# Capture through a hidden defect state: the role of the initial occupation

The time that an oxide defect needs to capture a charge through an intermediate state depends on the transition rates and on the state from which the defect starts. A start in the initial state with certainty makes the capture time less scattered than an exponential waiting time. A small probability of starting in the intermediate state can reverse this conclusion while changing the mean very little.

## The model and the result for a start in state 1

Let the defect have three states, connected as

$$
1\;\underset{b}{\overset{a}{\rightleftharpoons}}\;\mathrm{M}\;\overset{c}{\longrightarrow}\;2 .
$$

States 1 and M carry the same charge and give the same drain current, so M is hidden. The step from M to 2 changes the charge and is registered without delay. The transitions form a Markov chain whose rates $a$, $b$ and $c$ are positive and constant for $t\ge 0$. The capture time $T$ is the time of first arrival in state 2. Its mean is $\tau$, its variance is $\sigma^2$, and its squared coefficient of variation is $R=\sigma^2/\tau^2$, which equals 1 for an exponential distribution. We abbreviate $S=a+b+c$.

The assumption to be examined is that **M is empty at $t=0$**. To follow it through the derivation, let the defect start in M with probability $p$ and in state 1 with probability $1-p$. All other premises are kept.

The probabilities $P_1$ and $P_{\mathrm M}$ of being in states 1 and M, with no capture so far, obey

$$
\dot P_1=-aP_1+bP_{\mathrm M},\qquad
\dot P_{\mathrm M}=aP_1-(b+c)P_{\mathrm M}. \tag{1}
$$

The probability density of $T$ is the flux into state 2, $f(t)=cP_{\mathrm M}(t)$. With the Laplace transform $\tilde f(s)=\int_0^\infty e^{-st}f(t)\,dt$, Eq. (1) becomes

$$
(s+a)\tilde P_1-b\tilde P_{\mathrm M}=1-p,\qquad
-a\tilde P_1+(s+b+c)\tilde P_{\mathrm M}=p .
$$

The initial occupation enters here, on the right-hand sides. Solving for $\tilde P_{\mathrm M}$ gives

$$
\tilde f(s)=\frac{c\,(a+ps)}{s^2+Ss+ac}
=\left(1+\frac{ps}{a}\right)\frac{\lambda_-}{s+\lambda_-}\,\frac{\lambda_+}{s+\lambda_+}, \tag{2}
$$

where

$$
\lambda_\pm=\tfrac12\left(S\pm\sqrt{S^2-4ac}\right),\qquad
\lambda_-+\lambda_+=S,\qquad \lambda_-\lambda_+=ac .
$$

The rates $\lambda_\pm$ are the roots of $\lambda^2-S\lambda+ac$. This polynomial is positive at $\lambda=0$ and equals $-bc$ at $\lambda=c$, so the roots are real and ordered as $0<\lambda_-<c<\lambda_+$. They do not depend on $p$.

For $p=0$ the first factor in Eq. (2) is 1. What remains is the product of the transforms of two exponential densities, so $T$ is distributed as the sum of two independent exponential times with rates $\lambda_-$ and $\lambda_+$. Their means and variances add, giving $\tau_0=\lambda_-^{-1}+\lambda_+^{-1}$ and $\sigma_0^2=\lambda_-^{-2}+\lambda_+^{-2}$, where the subscript 0 denotes $p=0$. In terms of the rates of the defect,

$$
\tau_0=\frac{a+b+c}{ac},\qquad
R_0=1-\frac{2ac}{(a+b+c)^2}. \tag{3}
$$

Since $S^2>(a+c)^2\ge 4ac$, we have $1/2<R_0<1$. The lower limit is approached for $a=c$ and $b\to0$. The upper bound expresses the fact that the variance of a sum of two independent exponential times is less than the square of its mean. It therefore rests on the step in which the factor $1+ps/a$ was set to 1.

## The first correction

The logarithm of the transform generates the cumulants,

$$
\ln\tilde f(s)=-\tau s+\tfrac12\sigma^2s^2+O(s^3).
$$

The first factor in Eq. (2) adds to it the term

$$
\ln\left(1+\frac{ps}{a}\right)=\frac{ps}{a}-\frac{p^2s^2}{2a^2}+O(s^3).
$$

Comparing coefficients gives, for any $p$ between 0 and 1,

$$
\tau=\tau_0-\frac{p}{a},\qquad
\sigma^2=\sigma_0^2-\frac{p^2}{a^2}. \tag{4}
$$

The shift of the mean has a direct meaning. A defect that starts in state 1 waits on average $1/a$ before it first reaches M, and a fraction $p$ of the trials omits this wait.

The natural small parameter is the omitted time divided by the original mean,

$$
x=\frac{p}{a\tau_0}=\frac{pc}{a+b+c}.
$$

In terms of $x$, Eq. (4) reads

$$
\tau=\tau_0(1-x),\qquad R=\frac{R_0-x^2}{(1-x)^2}. \tag{5}
$$

The mean is linear in $x$, and the expansion of $R$ gives the first correction to the scatter:

$$
R=R_0+2xR_0+O(x^2)
=1-\frac{2ac}{S^2}+\frac{2pc}{S}R_0+O(x^2). \tag{6}
$$

The variance has no term of first order in $p$. The first-order rise of $R$ thus comes from the shortening of the mean at fixed variance.

Equation (5) also bounds what Eq. (6) leaves out. The remainder, divided by the first-order term, is

$$
\rho=\frac{R-R_0-2xR_0}{2xR_0}
=\frac{x\,(3-1/R_0-2x)}{2(1-x)^2}.
$$

Because $1<1/R_0<2$, the bracket in the numerator lies between $1-2x$ and $2-2x$. Hence

$$
0<\rho<\frac{x}{1-x}\qquad\text{for } 0<x<\tfrac12 . \tag{7}
$$

There are two different quantities with which the correction can be compared. Relative to $R_0$ it is $2x$, which is small whenever $b\gg c$. Relative to the deficit $1-R_0=2ac/S^2$, which is the trace that the hidden state leaves in Eq. (3), it is $pSR_0/a$. This second ratio reaches 1 when $p$ is of order $a/S$, however small $x$ may be.

## Where the upper bound is lost

Subtracting 1 from $R$ in Eq. (5) and using the sum and product of $\lambda_\pm$ gives

$$
R-1=\frac{2c\,[\,p(S-pc)-a\,]}{(S-pc)^2}
=\frac{2\,(pc-\lambda_-)(\lambda_+-pc)}{(S-pc)^2}. \tag{8}
$$

The factor $\lambda_+-pc$ is positive because $pc\le c<\lambda_+$. The sign of $R-1$ is therefore that of $p-p_*$, with the threshold

$$
p_*=\frac{\lambda_-}{c}<1 .
$$

The shape of the distribution changes at the same point. The survival probability $G(t)=P_1+P_{\mathrm M}$ is a combination of the two decaying exponentials, with $G(0)=1$ and $-\dot G(0)=f(0)=pc$. These two conditions fix it as

$$
G(t)=(1-w)\,e^{-\lambda_-t}+w\,e^{-\lambda_+t},\qquad
w=\frac{pc-\lambda_-}{\lambda_+-\lambda_-}. \tag{9}
$$

For $p<p_*$ the weight $w$ is negative: early captures are suppressed, and $R<1$. For $p>p_*$ both weights are positive, so the distribution is a mixture of two exponentials, with an excess of early captures and $R>1$. At $p=p_*$ the zero of Eq. (2) cancels the pole at $s=-\lambda_+$. The capture time is then a single exponential with rate $\lambda_-$, although the defect still passes through M.

## Two preparations that fix the initial occupation

**A gate-voltage step.** Suppose that before $t=0$ the defect is uncharged, the capture rate is zero, and the rates between 1 and M are $a'$ and $b'$. The occupation of M then obeys $\dot P_{\mathrm M}=a'(1-P_{\mathrm M})-b'P_{\mathrm M}$. After a wait long compared with $1/(a'+b')$ it has settled at $p=a'/(a'+b')$. Equation (3) corresponds to the limit $a'/b'\to0$, in which the voltage before the step empties M.

If instead the gate voltage switches on $c$ and leaves the other two rates unchanged, the initial occupation is

$$
p_{\mathrm{eq}}=\frac{a}{a+b}.
$$

With $p_{\mathrm{eq}}(a+b)=a$, the square bracket in Eq. (8) reduces to $c\,p_{\mathrm{eq}}(1-p_{\mathrm{eq}})$, so that

$$
R-1=\frac{2c^2\,p_{\mathrm{eq}}(1-p_{\mathrm{eq}})}{(S-p_{\mathrm{eq}}c)^2}>0 . \tag{10}
$$

Thus $p_{\mathrm{eq}}>p_*$ for all positive rates. The correction cancels the deficit of Eq. (3) and leaves an excess of second order in $c/S$.

**A telegraph signal at constant voltage.** Let the defect also emit its charge, with the step from 2 to M as the sole exit from state 2. Take the capture time to be the interval between an emission and the next capture. Each such interval begins in M, so $p=1$. The emission rate does not enter, because the interval ends at the first return to state 2. Equations (4) and (8) give

$$
\tau=\frac{a+b}{ac},\qquad R=1+\frac{2bc}{(a+b)^2}. \tag{11}
$$

The mean can be checked from the stationary state of this chain. There the occupations of 1 and M are in the ratio $b/a$, and the mean uncharged interval is the total uncharged probability divided by the capture flux, $(b/a+1)/c$, in agreement with Eq. (11).

## Size of the correction for a fast return

Consider an oxide defect whose return rate $b$ is 100 times its capture rate $c$. Several bounds follow from this ratio without a choice of $a$ or $p$.

First, $x<c/(b+c)$, so the mean is shortened by less than 0.990 %. By Eq. (7), the remainder in Eq. (6) is less than $c/b$, or 1.0 %, of the first-order term. This holds up to $p=1$, since the expansion parameter is $x$ and not $p$.

Second, Eq. (5) gives $dR/dx=2(R_0-x)/(1-x)^3$, which is positive here because $x<1/2<R_0$. The value of $R$ therefore lies between those for $p=0$ and $p=1$. The inequality $S^2\ge4a(b+c)$ bounds the first from below, with equality at $a=b+c$. By Eq. (11), the second approaches its upper limit as $a\to0$. Together,

$$
1-\frac{c}{2(b+c)}\le R<1+\frac{2c}{b}. \tag{12}
$$

For the given ratio the limits are 0.99505 and 1.02000. The possible excess above 1 is 4.04 times the largest deficit that Eq. (3) allows.

Compared with a start in state 1, which keeps $R$ below 1, a start in M keeps it above 1 for every $a$, as the plot of Eq. (8) against $a/c$ at fixed $b/c$ = 100 shows. The curve for $p=0$ touches the lower limit at $a=b+c$, and the curve for $p=1$ approaches the upper limit, $R-1$ = 0.020, as $a\to0$. Between them, the curve for $p=1/2$ changes sign near $a=b$, while the equilibrium start leaves an excess too small to be seen on this scale.

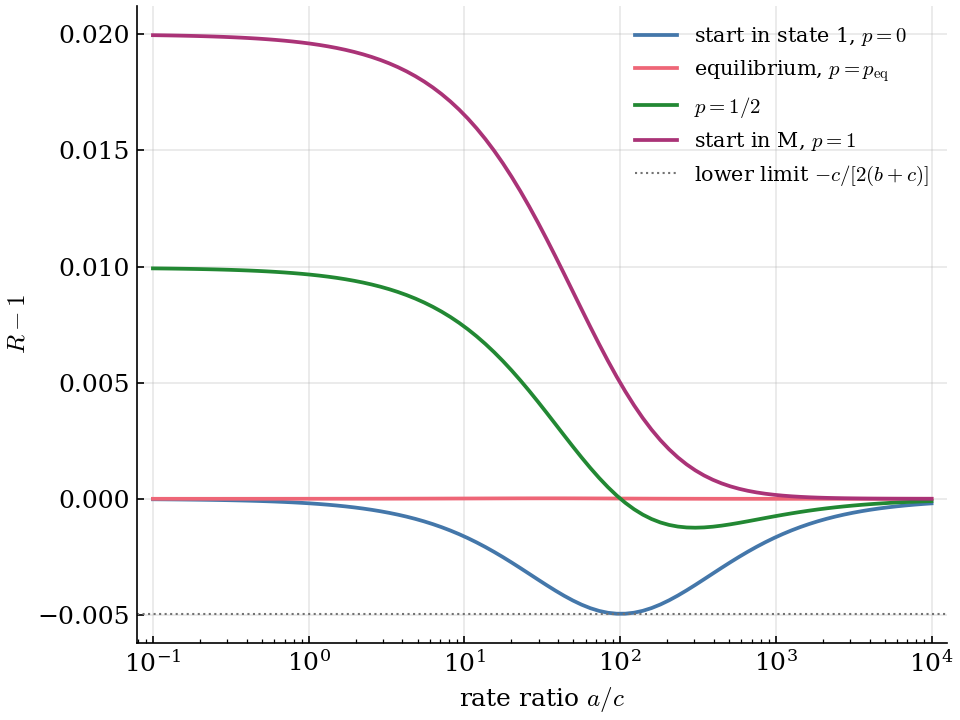

For a definite model defect, assume that $c$ is 100 s⁻¹ and $a$ is 1000 s⁻¹, which makes $b$ equal to 10000 s⁻¹. The two time constants $1/\lambda_-$ and $1/\lambda_+$ are then 110.9 ms and 0.0902 ms, and the threshold $p_*$ is 0.09016. The table compares the three starting conditions for this model. Its last column is the probability $1-G(1/\lambda_+)$ of capture within the short time constant, from Eq. (9).

| Start | $p$ | $\tau$ (ms) | $R-1$, Eq. (6) | $R-1$, Eq. (8) | Early capture probability |
|---|---|---|---|---|---|
| State 1 | 0 | 111.00 | −0.00162 | −0.00162 | 2.99 × 10⁻⁴ |
| Equilibrium of 1 and M | 0.09091 | 110.91 | 1.21 × 10⁻⁵ | 1.34 × 10⁻⁵ | 8.17 × 10⁻⁴ |
| State M | 1 | 110.00 | 0.0164 | 0.0165 | 0.00600 |

The equilibrium start shortens the mean by 0.0819 %. It changes the sign of $R-1$ and reduces its magnitude by a factor of 121. The start in M shortens the mean by 0.901 %, raises $R$ by 11.2 times the original deficit, and multiplies the early capture probability by 20.1.

The correction also affects rates inferred from the first two moments. Equation (3) implies $ac=2/[\tau_0^2(1-R_0)]$. If this relation is applied to the moments of a defect with $p>0$, Eqs. (4) and (8) show that it returns the apparent product

$$
(ac)_{\mathrm{app}}=\frac{2}{\tau^2(1-R)}=\frac{ac}{1-p\,(S-pc)/a}. \tag{13}
$$

For the model defect with an assumed initial occupation of 0.01, the mean is shortened by 0.00901 %, whereas the product $ac$ is overestimated by 12.5 %. The apparent product diverges at $p=p_*$ and is negative above it.

Within the premises of constant Markov rates and a charge change at the step from M to 2, the two parts of Eq. (3) thus need different conditions. The mean $\tau_0$ requires $pc\ll S$, which $b\gg c$ ensures for any preparation. The deficit $1-R_0$ requires $p\ll a/S$, which is a condition on how the defect was prepared.